Dear colleague,

When a spin 3/2 relaxes through a fluctuating electric field gradient, its magnetisation is a sum of two exponentials, both along the field and across it, with weights fixed by angular momentum algebra. I derive the rates and weights below. I then follow the rank 3 multipole that grows while the magnetisation relaxes, and give the pulses with which you can turn it into triple-quantum coherence and detect it. Numbers for ¹¹B in a model borate melt come at the end.

1. Premises

Hamiltonians are divided by ħ, so that they are angular frequencies, and spin operators are dimensionless. A star denotes the complex conjugate, a dagger the adjoint, and ⟨…⟩ an average over the melt. The results hold under five premises.

(a) Each nucleus has spin 3/2 and gyromagnetic ratio γ. It feels a static field B₀ along z, with H₀ = ω₀Iz and ω₀ = −γB₀, and a quadrupole interaction H₁(t). No other interaction acts between pulses.

(b) The field gradient is a classical, stationary random function of time, independent of the spin state. It is isotropic: its statistics are unchanged when its whole history is rotated.

(c) The gradient loses its memory within a correlation time τ, and the root-mean-square quadrupole coupling times τ is small compared with 1. I keep H₁ to second order and describe times long compared with τ (the Born–Markov, or Redfield, approximation).

(d) The temperature Θ is high, ħ|ω₀| ≪ kΘ with k the Boltzmann constant, so that the equilibrium density operator is ρeq = 1/4 + p Iz with p = −ħω₀/(4kΘ). Thermal equilibrium is imposed by letting relaxation act on the deviation σ = ρ − ρeq.

(e) Pulses are instantaneous rotations in the frame rotating at ω₀. A pulse of angle β about x takes ρ to PρP† with P = exp(−iβIx), and likewise for y.

2. State multipoles

I number the states m = 3/2, 1/2, −1/2, −3/2 as 1, 2, 3, 4 and write Eᵢⱼ = |i⟩⟨j|. With Condon–Shortley phases,

Iz = diag(3, 1, −1, −3)/2,
I₊ = Ix + iIy = √3 E₁₂ + 2E₂₃ + √3 E₃₄,
I₋ = I₊†.   (1)

The sixteen tensor operators T(K,Q), of rank K = 0, 1, 2, 3 and coherence order Q = −K, …, K, obey

[Iz, T(K,Q)] = Q T(K,Q),
[I±, T(K,Q)] = √(K(K+1) − Q(Q±1)) T(K,Q±1).   (2)

They are orthonormal under the scalar product Tr(X†Y), and T(K,−Q) = (−1)^Q T(K,Q)†. Orthonormalising 1, Iz, Iz² and Iz³, with the first diagonal entry positive, gives the T(K,0). Repeated commutation with I₊ gives the others:

T(0,0) = diag(1, 1, 1, 1)/2,
T(1,0) = diag(3, 1, −1, −3)/√20,
T(2,0) = diag(1, −1, −1, 1)/2,
T(3,0) = diag(1, −3, 3, −1)/√20,
T(1,1) = −(√3 E₁₂ + 2E₂₃ + √3 E₃₄)/√10,
T(2,1) = −(E₁₂ − E₃₄)/√2,
T(3,1) = −(E₁₂ − √3 E₂₃ + E₃₄)/√5,
T(2,2) = (E₁₃ + E₂₄)/√2,
T(3,2) = (E₁₃ − E₂₄)/√2,
T(3,3) = −E₁₄.   (3)

The state multipoles are the coefficients σ(K,Q) = Tr[T(K,Q)†σ] in the expansion of σ. Rank 1 is the vector polarisation, rank 2 the alignment and rank 3 the octupole polarisation. Because σ is Hermitian, σ(K,−Q) = (−1)^Q σ(K,Q)*.

I measure magnetisation in units of γħ per nucleus, so that Mz = Tr(Iz ρ) and M₋ = Mx − iMy = Tr(I₋ρ). Since Tr Iz² = 5, the equilibrium value is M₀ = 5p. Comparing (1) with (3) gives

Mz − M₀ = √5 σ(1,0),   M₋ = −√10 σ(1,1).   (4)

Your coil therefore detects rank 1, and any other rank must be converted to rank 1 before you can see it.

3. The fluctuating interaction

Let X, Y, Z be the principal axes of the field gradient at some instant, and η its asymmetry. Let χ be the product of the elementary charge, the nuclear quadrupole moment and the principal gradient component along Z, divided by ħ. For spin 3/2 the quadrupole Hamiltonian is

H₁ = (χ/12)[3IZ² − 15/4 + η(IX² − IY²)].

From (1) and (3), 3Iz² − 15/4 = 6T(2,0) and I₊² = 2√6 T(2,2), while Ix² − Iy² = (I₊² + I₋²)/2. With the tensors referred to the principal axes, then,

H₁ = (χ/2)[T(2,0) + (η/√6)(T(2,2) + T(2,−2))].   (5)

A rotation mixes the five components of rank 2 among themselves, so in the laboratory frame

H₁(t) = Σₙ Fₙ(t) T(2,n),   n = −2, …, 2.   (6)

The trace of H₁² is the same in both frames. Orthonormality then gives Σₙ |Fₙ|² = (χ²/4)(1 + η²/3).

The five Fₙ transform by an irreducible representation of the rotation group. By premise (b) their mean is an invariant vector of this representation, so it is zero. Their correlation matrix commutes with all the rotation matrices, so by Schur's lemma it is a multiple of the unit matrix:

⟨Fₙ(t) Fₘ(t−s)*⟩ = 2C g(s) δₙₘ,   g(0) = 1.   (7)

Setting m = n and summing gives 10C g(s) = ⟨Tr[H₁(t)H₁(t−s)]⟩. The trace of a product of two Hermitian operators is real, so g is real. At s = 0 the same relation fixes the constant:

C = ⟨χ²(1 + η²/3)⟩/40.   (8)

I define τ as the integral of g(s) from 0 to ∞. The weak coupling of premise (c) then reads Cτ² ≪ 1.

4. The Redfield equation

From here on ρ and σ refer to the rotating frame. By the first of the relations (2), the interaction in that frame is

H(t) = exp(iω₀tIz) H₁(t) exp(−iω₀tIz) = Σₙ Fₙ(t) exp(inω₀t) T(2,n).

Integrate dρ/dt = −i[H(t), ρ] once and put the result back into the right-hand side:

dρ/dt = −i[H(t), ρ(0)] − ∫ ds [H(t), [H(t−s), ρ(t−s)]],

with s running from 0 to t. On averaging, the first term drops out because ⟨Fₙ⟩ = 0. The second is already of second order in H, so premise (c) lets me replace ρ(t−s) by the averaged density operator at time t and extend the integral to infinity. With premise (d),

dσ/dt = −∫ ds ⟨[H(t), [H(t−s), σ(t)]]⟩,   s from 0 to ∞.   (9)

Since H is Hermitian, I may write the inner one as

H(t−s) = Σₘ Fₘ(t−s)* exp(−imω₀(t−s)) T(2,m)†.

The term (n,m) of (9) then carries the factor exp(i(n−m)ω₀t) exp(imω₀s). The terms with n ≠ m are the nonsecular ones, and (7) makes each of them zero. For an isotropic melt the Redfield equation is thus secular without a further approximation. The remaining integrals define the real spectral densities Jₙ and Lₙ:

Jₙ + iLₙ = 2 ∫ g(s) exp(inω₀s) ds,   s from 0 to ∞.   (10)

Because g is real, J₋ₙ = Jₙ and L₋ₙ = −Lₙ; also J₀ = 2τ and L₀ = 0. Equation (9) becomes

dσ/dt = −Λσ,   Λσ = C Σₙ (Jₙ + iLₙ) [T(2,n), [T(2,n)†, σ]].   (11)

By (2) and the Jacobi identity, commutation with T(2,n)† lowers the coherence order of an operator by n, and commutation with T(2,n) raises it by n. The superoperator Λ therefore conserves Q, and each order can be solved separately.

To evaluate Λ, introduce the rates Wₙ = CJₙ and the real matrices

A₀ = 2T(2,0) = diag(1, −1, −1, 1),
A₁ = −√2 T(2,1) = E₁₂ − E₃₄,
A₂ = √2 T(2,2) = E₁₃ + E₂₄.

Multiplication gives A₀² = 1 and

A₁A₁† = E₁₁ + E₃₃,   A₁†A₁ = E₂₂ + E₄₄,
A₂A₂† = E₁₁ + E₂₂,   A₂†A₂ = E₃₃ + E₄₄.

Hence AA† + A†A = 1 for A = A₁ and for A = A₂. Now pair the terms n and −n in (11). The factor Jₙ multiplies the sum of two double commutators, and iLₙ multiplies their difference. Expanding them,

[A, [A†, σ]] + [A†, [A, σ]] = 2(σ − AσA† − A†σA),
[A, [A†, σ]] − [A†, [A, σ]] = [[A, A†], σ].

For n = 0 we need [A₀, [A₀, σ]] = 2(σ − A₀σA₀). Restoring the normalisation, a factor 1/4 for n = 0 and 1/2 for the others, I obtain

Λσ = Γσ + i[H₂, σ],   (12)

with the damping part

Γσ = (W₀/2)(σ − A₀σA₀) + W₁(σ − A₁σA₁† − A₁†σA₁) + W₂(σ − A₂σA₂† − A₂†σA₂)   (13)

and the second-order Hamiltonian

H₂ = (C/2) diag(L₁ + L₂, −L₁ + L₂, L₁ − L₂, −L₁ − L₂).   (14)

The Jₙ thus set the decay rates, and the Lₙ shift the frequencies. Both terms of (12) satisfy Λ(σ†) = (Λσ)†, so the results for −Q are the complex conjugates of those for Q.

5. Order zero: recovery of Mz

Operators with Q = 0 are diagonal and commute with H₂ and A₀. In (13), A₁ exchanges the populations of states 1 and 2 and those of 3 and 4, while A₂ exchanges those of 1 and 3 and those of 2 and 4:

ΛE₁₁ = (W₁ + W₂)E₁₁ − W₁E₂₂ − W₂E₃₃,
ΛE₂₂ = (W₁ + W₂)E₂₂ − W₁E₁₁ − W₂E₄₄,
ΛE₃₃ = (W₁ + W₂)E₃₃ − W₁E₄₄ − W₂E₁₁,
ΛE₄₄ = (W₁ + W₂)E₄₄ − W₁E₃₃ − W₂E₂₂.

A diagonal operator that is even under one of these exchanges gets no damping from it, and one that is odd gets twice the corresponding rate. The four orthonormal eigenoperators and their eigenvalues are therefore

T(0,0):   0,
V = diag(1, −1, 1, −1)/2:   2W₁,
U = diag(1, 1, −1, −1)/2:   2W₂,
T(2,0):   2W₁ + 2W₂.   (15)

The first eigenvalue expresses conservation of the trace, and the last shows that the alignment decays by itself. The two odd ranks are mixtures of U and V. From (3),

T(1,0) = (1/√5)V + (2/√5)U,   T(3,0) = (2/√5)V − (1/√5)U.   (16)

Taking matrix elements of Λ between these gives the coupled equations

dσ(1,0)/dt = −(1/5)(2W₁ + 8W₂) σ(1,0) − (4/5)(W₁ − W₂) σ(3,0),
dσ(3,0)/dt = −(4/5)(W₁ − W₂) σ(1,0) − (1/5)(8W₁ + 2W₂) σ(3,0).   (17)

To solve them, let V and U in T(1,0) decay at their own rates and project back with (16):

exp(−Λt) T(1,0) = f(t) T(1,0) + h(t) T(3,0),

f(t) = (1/5) exp(−2CJ₁t) + (4/5) exp(−2CJ₂t),
h(t) = (2/5)[exp(−2CJ₁t) − exp(−2CJ₂t)].   (18)

A π pulse applied at equilibrium leaves σ = −2p Iz, which is proportional to T(1,0). By (4), your inversion recovery curve is

Mz(t) = M₀[1 − 2f(t)].   (19)

The weights 1/5 and 4/5 are the squared coefficients in (16). They depend on neither C nor the form of g.

6. Order one: transverse decay

The operators with Q = 1 are the two satellite coherences, E₁₂ and E₃₄, and the central coherence E₂₃. Multiplication by A₀ on both sides reverses the sign of the satellites and leaves E₂₃ unchanged, so W₀ damps the satellites and does not damp the central coherence. The products A₁σA₁† and A₁†σA₁ vanish for all three. The products with A₂ turn E₁₂ into E₃₄ and E₃₄ into E₁₂, and vanish for E₂₃. Equation (13) then gives

ΓE₁₂ = (W₀ + W₁ + W₂)E₁₂ − W₂E₃₄,
ΓE₃₄ = (W₀ + W₁ + W₂)E₃₄ − W₂E₁₂,
ΓE₂₃ = (W₁ + W₂)E₂₃.

The commutator of H₂ with Eᵢⱼ is Eᵢⱼ times the difference of the ith and jth diagonal entries of (14). Both satellites have the same shift δs, and the central coherence has a shift δc:

δs = CL₁,   δc = C(L₂ − L₁).   (20)

Define the two rates

Rs = C(J₀ + J₁),   Rc = C(J₁ + J₂).   (21)

The sum and the difference of the satellites now diagonalise Λ. The orthonormal eigenoperators and their eigenvalues are

S = (E₁₂ + E₃₄)/√2:   λs = Rs + iδs,
E₂₃:   λc = Rc + iδc,
T(2,1):   W₀ + W₁ + 2W₂ + iδs.   (22)

Once again rank 2 evolves by itself, and the odd ranks are mixtures:

T(1,1) = −(√3 S + √2 E₂₃)/√5,
T(3,1) = −(√2 S − √3 E₂₃)/√5.   (23)

Their equations of motion are

dσ(1,1)/dt = −(1/5)(3λs + 2λc) σ(1,1) − (√6/5)(λs − λc) σ(3,1),
dσ(3,1)/dt = −(√6/5)(λs − λc) σ(1,1) − (1/5)(2λs + 3λc) σ(3,1).   (24)

Rank 1 has no components beyond Q = 0 and ±1. Equations (17) and (24) therefore prove that relaxation couples rank 1 to rank 3 of the same order and to nothing else. The same decomposition and projection as before give

exp(−Λt) T(1,1) = u(t) T(1,1) + v(t) T(3,1),

u(t) = (3/5) exp(−λs t) + (2/5) exp(−λc t),
v(t) = (√6/5)[exp(−λs t) − exp(−λc t)].   (25)

Because the coupling in (24) is symmetric, v(t) is also the amplitude with which an initial T(3,1) produces T(1,1).

A π/2 pulse about y turns p Iz into p Ix, whose Q = 1 part is (p/2)I₊, a multiple of T(1,1). Your free induction signal is then M₋(t) = M₀u(t). Its spectrum consists of two Lorentzian lines at ω₀ + δs and ω₀ + δc, with half widths Rs and Rc and areas in the ratio 3 to 2.

You can remove the shifts with a π pulse about x at time t/2. Just before that pulse, the part of σ with Q = ±1 is

p[(√6/2) exp(−λs t/2) S + exp(−λc t/2) E₂₃] + adjoint.

The pulse takes m to −m with a phase common to all four states, so it interchanges S with S† and E₂₃ with E₂₃†. Each coefficient is thereby replaced by its complex conjugate. After a further t/2, the factor belonging to each eigenvalue λ is exp(−λ*t/2) exp(−λt/2), which contains the real part of λ alone. At the echo, the part with Q = ±1 is

p[(√6/2) exp(−Rs t) S + exp(−Rc t) E₂₃] + adjoint,   (26)

and its trace with I₋ gives the transverse decay

M₋(t)/M₀ = (3/5) exp(−C(J₀ + J₁)t) + (2/5) exp(−C(J₁ + J₂)t).   (27)

The four rates in (18) and (27) depend on three spectral densities. This gives you a test of the premises that does not involve the form of g: Rc must equal the mean of the two longitudinal rates, 2CJ₁ and 2CJ₂.

7. The higher orders and extreme narrowing

For Q = 2, equation (13) gives

ΓE₁₃ = (W₀ + W₁ + W₂)E₁₃ + W₁E₂₄,

and the same with E₁₃ and E₂₄ interchanged. Both coherences have the shift CL₂. For Q = 3, the coherence E₁₄ is unchanged by A₀ on both sides, and its products with A₁ and A₂ in (13) vanish. The remaining eigenoperators and eigenvalues are thus

T(2,2):   W₀ + 2W₁ + W₂ + iCL₂,
T(3,2):   W₀ + W₂ + iCL₂,
T(3,3):   W₁ + W₂ + iC(L₁ + L₂).   (28)

Extreme narrowing is the limit ω₀τ → 0. The exponential in (10) then tends to 1 over the range of g, so that Jₙ/J₀ → 1 and Lₙ/J₀ → 0. Every eigenvalue in (15), (22) and (28) that belongs to rank 1 or 3 tends to 2W₀, and every one that belongs to rank 2 tends to 4W₀. The couplings in (17) and (24) vanish, and the rank 3 amplitudes h and v vanish with them. Recovery and decay become single exponentials with the common rate

2W₀ = 4Cτ = ⟨χ²(1 + η²/3)⟩ τ/10.   (29)

To follow the departure from this limit I add one premise, g(s) = exp(−s/τ) for s ≥ 0. With x = ω₀τ, the integral (10) is 2τ/(1 − inx), so

Jₙ = 2τ/(1 + n²x²),   Lₙ = nx Jₙ.   (30)

The differences that couple rank 1 to rank 3 become

W₁ − W₂ = 3x²W₀/[(1 + x²)(1 + 4x²)],
Rs − Rc = 4x²W₀/(1 + 4x²),
δs − δc = 6x³W₀/[(1 + x²)(1 + 4x²)].   (31)

Relative to W₀, the couplings start at order x² and are nonzero for every x ≠ 0. Since W₀ > W₁ > W₂, the rates are ordered as Rs > 2W₁ > Rc > 2W₂. The faster component thus has the weight 1/5 in the recovery and 3/5 in the transverse decay. Moreover, the ratio of the longitudinal rates is r = (1 + 4x²)/(1 + x²). If you measure r, you obtain x² = (r − 1)/(4 − r), hence τ, and then C from either rate.

8. From rank 3 to triple-quantum coherence

Relaxation changes K at fixed Q, so it cannot by itself produce Q = ±3 from transverse magnetisation. A pulse changes Q at fixed K, and Q = ±3 requires K = 3. Starting from equilibrium, you therefore need relaxation to create rank 3 and then a pulse to change its order.

Run the echo sequence twice, with the first pulse at +π/2 and at −π/2 about y, and let Δ be half the difference of the two density operators. The equilibrium term and the recovering Q = 0 part are the same in both runs and cancel. At the echo Δ is therefore the operator (26). Projecting it on T(3,±1) with (23) gives

Δ(3,1) = −Δ(3,−1) = √(3/5) p b(t),
b(t) = exp(−Rc t) − exp(−Rs t).   (32)

Now apply a π/2 pulse about x. The new multipoles are Δ′(3,Q′) = Σ D(Q′,Q) Δ(3,Q), summed over Q. A rotation about x is a rotation about y between two opposite quarter turns about z, so

D(Q′,Q) = exp(iπ(Q′ − Q)/2) d(Q′,Q),

where d is Wigner's rotation matrix of rank 3 for the angle π/2. Its first row is

d(3,Q) = (−1)^(3−Q) (1/8) √[6!/((3 + Q)!(3 − Q)!)],

and d(−Q′,−Q) = (−1)^(Q′−Q) d(Q′,Q). It follows that

D(3,1) = D(−3,−1) = −√15/8,
D(3,−1) = D(−3,1) = √15/8.

The two terms of (32) add, and the triple-quantum multipoles are

Δ′(3,3) = −Δ′(3,−3) = −(3/4) p b(t).   (33)

This coherence vanishes in extreme narrowing, where Rs = Rc. For Rs > Rc, setting db/dt = 0 gives Rs exp(−Rs t) = Rc exp(−Rc t). The best preparation time and the largest value of b are then

tₘ = ln(Rs/Rc)/(Rs − Rc),
b(tₘ) = (1 − Rc/Rs) exp(−Rc tₘ).   (34)

To isolate this coherence, repeat the experiment with the phases of all the pulses so far advanced by jπ/3, for j = 0, …, 5, and add the results with weights (−1)^j/6. Because Λ conserves Q and ρeq commutes with Iz, the phase advance rotates Δ′ about z and multiplies its part of order Q by exp(−iQjπ/3). The weighted sum of these factors is a geometric series. It equals 1 for Q = ±3 and 0 for |Q| < 3.

To detect the coherence, follow the last pulse at once with a pulse of −π/2 about x, whose phase is held fixed. This is the inverse rotation, and its matrix is the adjoint of D. It produces

Δ″(3,1) = D(3,1)* Δ′(3,3) + D(−3,1)* Δ′(3,−3) = (3√15/16) p b(t),

which is 15/16 of the multipole in (32). The state is now of pure rank 3 and gives no signal. During the acquisition time t′, relaxation returns it to rank 1 with the amplitude v(t′) of (25). Using (4) and M₀ = 5p, the filtered signal is

M₋(t, t′)/M₀ = (9/40) b(t) [exp(−λc t′) − exp(−λs t′)].   (35)

It starts from zero at t′ = 0, and it contains the coupling between ranks 1 and 3 twice, once in preparation and once in detection.

9. Boron-11 in a model borate melt

Take ¹¹B as the spin 3/2, in a model borate glass melt that stands for a molten boron oxide layer on a silicon wafer. Let the Larmor frequency be |ω₀|/2π = 128 MHz and the temperature 900 K. I assume a single kind of boron site, with χ/2π = 2.5 MHz and η = 0.2, and an exponential correlation function with τ = 2 ns. These three parameters are assumed, so the results belong to the model.

Equation (8) gives C = 6.25 × 10¹² s⁻². The quantities that premises (c) and (d) require to be small are Cτ² = 2.5 × 10⁻⁵ and ħ|ω₀|/(kΘ) = 6.8 × 10⁻⁶. With |x| = 1.61, equation (30) gives

J₀ = 4 ns,   J₁ = 1.12 ns,   J₂ = 0.352 ns.

The time constants in (18) and (27) are

recovery, weight 1/5:   1/(2CJ₁) = 71.7 µs,
recovery, weight 4/5:   1/(2CJ₂) = 227 µs,
echo decay, weight 3/5:   1/Rs = 31.3 µs,
echo decay, weight 2/5:   1/Rc = 109 µs.

Your spectrum is a satellite line of full width Rs/π = 10.2 kHz at half height, superposed on a central line of full width Rc/π = 2.92 kHz. The shifts (20) are odd in ω₀, so their effect on the magnitude of the resonance frequency does not depend on the sign of γ. They raise it by 1.78 kHz for the satellite line and lower it by 0.656 kHz for the central line.

By (34), you should apply the conversion pulse at tₘ = 54.8 µs. The echo has then fallen to 0.346 of M₀, and b(tₘ) = 0.431. The triple-quantum multipole (33) has the magnitude 0.324 |p|. At the acquisition time t′ = tₘ, the filtered signal (35) has the magnitude 0.0491 |M₀|.

If the assumed correlation time of the same melt is shortened to 0.02 ns, then |x| = 0.0161. All four time constants now lie between 2.000 ms and 2.002 ms, and the largest triple-quantum multipole that you can prepare with this sequence falls to 1.4 × 10⁻⁴ |p|.

Compared with the extreme-narrowing rate 4Cτ of (29), the four rates in (18) and (27) are indistinguishable from it at short τ, but fall below it and separate as τ approaches 1/|ω₀| = 1.24 ns. The figure shows them against τ, with |ω₀|/2π = 128 MHz and C = 6.25 × 10¹² s⁻² held fixed. The two recovery rates and Rc pass through maxima between |x| = 1/2 and 1, while Rs, the only one that contains J₀, keeps rising.

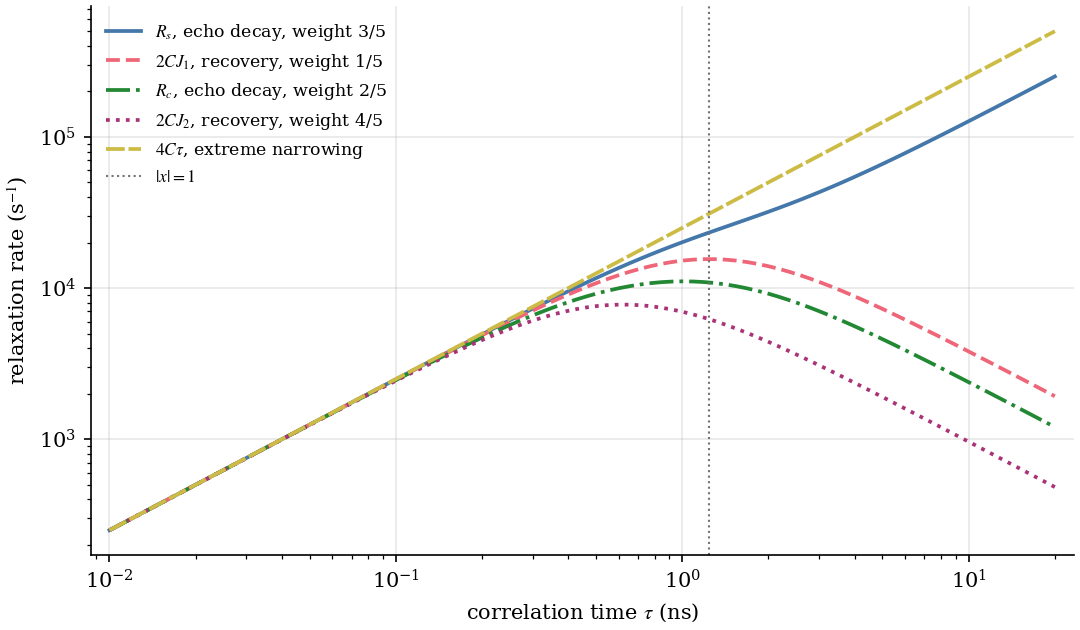

